\section*{Where does the CPT theorem need Lorentz invariance, and what happens to antihydrogen without it?}

\textbf{Question.} The CPT theorem takes a local, Hermitian, Lorentz-invariant Lagrangian with normal statistics and gives particle and antiparticle equal masses and total lifetimes, and opposite charges and magnetic moments. Which step uses Lorentz invariance? If I drop it and keep the rest, how far apart do the ground-state hyperfine frequencies of hydrogen and antihydrogen move?

\medskip
\textbf{Answer.} Lorentz invariance forces the operator in each term of the Lagrangian to carry an even number of vector indices. Without it terms with one index are allowed. The axial-vector one, with its spatial part along a nonzero magnetic field, separates the frequencies at first order by the amounts derived below.

I use $\hbar=c=1$ (so $h=2\pi$), the metric $(+,-,-,-)$, the Dirac representation with $\gamma_5=i\gamma^0\gamma^1\gamma^2\gamma^3$, and normal-ordered products.

\subsection*{Where the assumption enters}

Up to a phase, the antiunitary CPT operator $\Theta$ sends $\psi_a(x)$ to $(\gamma_5)_{ab}\psi_b^\dagger(-x)$. Consider $T=\psi^\dagger M\psi$ with $M=\gamma^0\Gamma$, where $\Gamma$ is a product of $n$ matrices $\gamma^\mu$, with or without a factor $\gamma_5$. Then $\gamma_5M^\dagger\gamma_5=(-1)^{n+1}M^\dagger$. Anticommuting the two fields supplies another minus sign, so
\begin{equation}
\Theta\,T(x)\,\Theta^{-1}=(-1)^n\,T^\dagger(-x).
\end{equation}
Each derivative or photon field adds one index and one sign, so the rule extends to rank-$n$ tensors containing them.

A local Hermitian Lagrangian is a sum of terms $\mathcal L_n=k^{\mu_1\dots\mu_n}T_{\mu_1\dots\mu_n}+\text{h.c.}$, whose coefficients I take to be constant. Since $\Theta$ conjugates $k$,
\begin{equation}
\Theta\,\mathcal L_n(x)\,\Theta^{-1}=(-1)^n\,\mathcal L_n(-x).
\end{equation}
Here Lorentz invariance enters. It requires $k$ to be built from $g^{\mu\nu}$ and $\epsilon^{\mu\nu\rho\sigma}$, so $n$ is even and $\mathcal L(x)\to\mathcal L(-x)$.

Now $\Theta$ reverses charges and spins but preserves a uniform magnetic field, which belongs to a rank-two tensor. Hydrogen with spin projection $m$ and antihydrogen with $-m$ therefore have equal energies in the same field.

\subsection*{Dropping it}

Add one term for the electron and one for the proton, each of the form
\begin{equation}
\delta\mathcal L=-b_\mu\,\bar\psi\gamma_5\gamma^\mu\psi ,
\end{equation}
with its own fixed vector $b^\mu$. This term is local and Hermitian, but it has $n=1$ and is CPT-odd. The one-particle Hamiltonian gains
\begin{equation}
\delta H=b_\mu\gamma^0\gamma_5\gamma^\mu=-b^0\gamma_5+\mathbf b\cdot\boldsymbol\Sigma ,
\qquad \boldsymbol\Sigma=\mathrm{diag}(\boldsymbol\sigma,\boldsymbol\sigma).
\end{equation}

Take a static proton and a field $B$ along $z$. Let both vectors $\mathbf b$ lie along $z$, with components $b_e$ and $b_p$. Project all perturbations onto the four $1s$ spin states. The $b^0$ term drops out because $\gamma_5$ is parity-odd, and the proton contributes $b_p\sigma_{pz}$.

The electron's Dirac--Coulomb ground state, with fine-structure constant $\alpha$ and two-spinor $\chi$, is
\begin{equation}
\psi\propto r^{s-1}e^{-m_e\alpha r}
\begin{pmatrix}\chi\\[2pt] \dfrac{i\alpha}{1+s}\,\boldsymbol\sigma\cdot\hat{\mathbf r}\,\chi\end{pmatrix},
\qquad s=\sqrt{1-\alpha^2}.
\end{equation}
Its upper and lower components have weights $(1\pm s)/2$. The angular average of $(\boldsymbol\sigma\cdot\hat{\mathbf r})\sigma_z(\boldsymbol\sigma\cdot\hat{\mathbf r})$ is $-\sigma_z/3$. The electron thus contributes $\kappa b_e\sigma_{ez}$, where
\begin{equation}
\kappa=\frac{1+s}{2}-\frac{1-s}{6}=\frac{1+2s}{3},
\qquad 1-\kappa=1.78 \times 10^{-5}.
\end{equation}

For antihydrogen, apply $\Theta$. The Zeeman interaction is CPT-even, so spin reversal changes its sign when it is written in the antiparticle spins. The $b$ terms are CPT-odd, so their two sign changes cancel. With $\eta=+1$ for hydrogen and $\eta=-1$ for antihydrogen,
\begin{equation}
\begin{gathered}
H_\eta=\frac W4\,\boldsymbol\sigma_e\cdot\boldsymbol\sigma_p+u\,\sigma_{ez}+v\,\sigma_{pz},\\
u=\eta\mu_eB+\kappa b_e,\qquad v=-\eta\mu_pB+b_p .
\end{gathered}
\end{equation}
Here $W>0$ is the unperturbed hyperfine splitting and $\mu_e,\mu_p$ are the magnitudes of the magnetic moments. The theorem at $b=0$ makes these three quantities common to both atoms.

\subsection*{The first correction}

Label the levels by the total spin and projection $(F,m)$ that they have at $u=v=0$. The states with $m=\pm1$ are eigenstates, and those with $m=0$ form a $2\times2$ block:
\begin{equation}
\begin{aligned}
E_{1,\pm1}&=\frac W4\pm(u+v),\\
E_{1,0},\,E_{0,0}&=-\frac W4\pm\sqrt{\frac{W^2}{4}+(u-v)^2}.
\end{aligned}
\end{equation}
The CPT-conjugate lines are $h\nu_1=E_{1,\eta}-E_{0,0}$ and $h\nu_0=E_{1,0}-E_{0,0}$. Define
\begin{equation}
\xi=\frac{2(\mu_e+\mu_p)B}{W},\qquad q=\frac{\xi}{\sqrt{1+\xi^2}} .
\end{equation}
For $|b_e|,|b_p|\ll W$, the square root in the energies is $\tfrac12W\sqrt{1+\xi^2}+\eta q(\kappa b_e-b_p)$ to first order. The differences, hydrogen minus antihydrogen, are then
\begin{equation}
\begin{aligned}
h\,\Delta\nu_1&=2(\kappa b_e+b_p)+2q(\kappa b_e-b_p),\\
h\,\Delta\nu_0&=4q(\kappa b_e-b_p).
\end{aligned}
\end{equation}

\subsection*{How large it is}

The coefficients $b$ are free parameters, so the following numbers belong to a model. Assume $b_e=2 \times 10^{-15}$ eV and $b_p=10^{-15}$ eV, together with the round atomic parameters $W/h=1.4$ GHz, $\mu_e=\mu_B$ and $\mu_p=2.8\,\mu_N$, where $\mu_B$ and $\mu_N$ are the Bohr and nuclear magnetons. At $B=1$ mT one has $q=0.0200$, and
\begin{equation}
\Delta\nu_1=1.46\ \text{Hz},\qquad \Delta\nu_0=0.0194\ \text{Hz}.
\end{equation}
As fractions of $W/h$ these are $1.0 \times 10^{-9}$ and $1.4 \times 10^{-11}$. Both are linear in the assumed coefficients.

As $B\to0$, $h\,\Delta\nu_1$ tends to $2(\kappa b_e+b_p)$, whereas $h\nu_0$ becomes $\sqrt{W^2+4(\kappa b_e-b_p)^2}$ for both atoms. Equal zero-field frequencies $\nu_0$ are therefore compatible with this CPT violation, while the line $\nu_1$ retains a difference of $1.45$ Hz in the model.

How strong must the field be for the line $\nu_0$ to show the violation as well? The plot gives both differences against $B$ for the same atomic parameters, with $b_e=2 \times 10^{-15}$ eV and $b_p=10^{-15}$ eV: $\Delta\nu_0$ becomes comparable to $\Delta\nu_1$ only near $\xi=1$, at $B=50$ mT. At higher fields $q\to1$ and both level off, $\Delta\nu_1$ at $4\kappa b_e/h=1.93$ Hz and $\Delta\nu_0$ at $4(\kappa b_e-b_p)/h=0.967$ Hz.

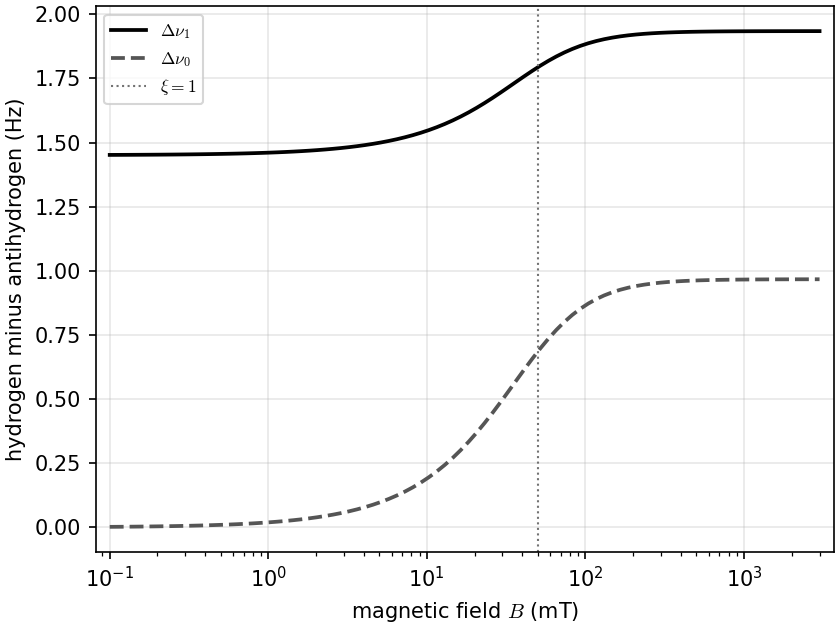

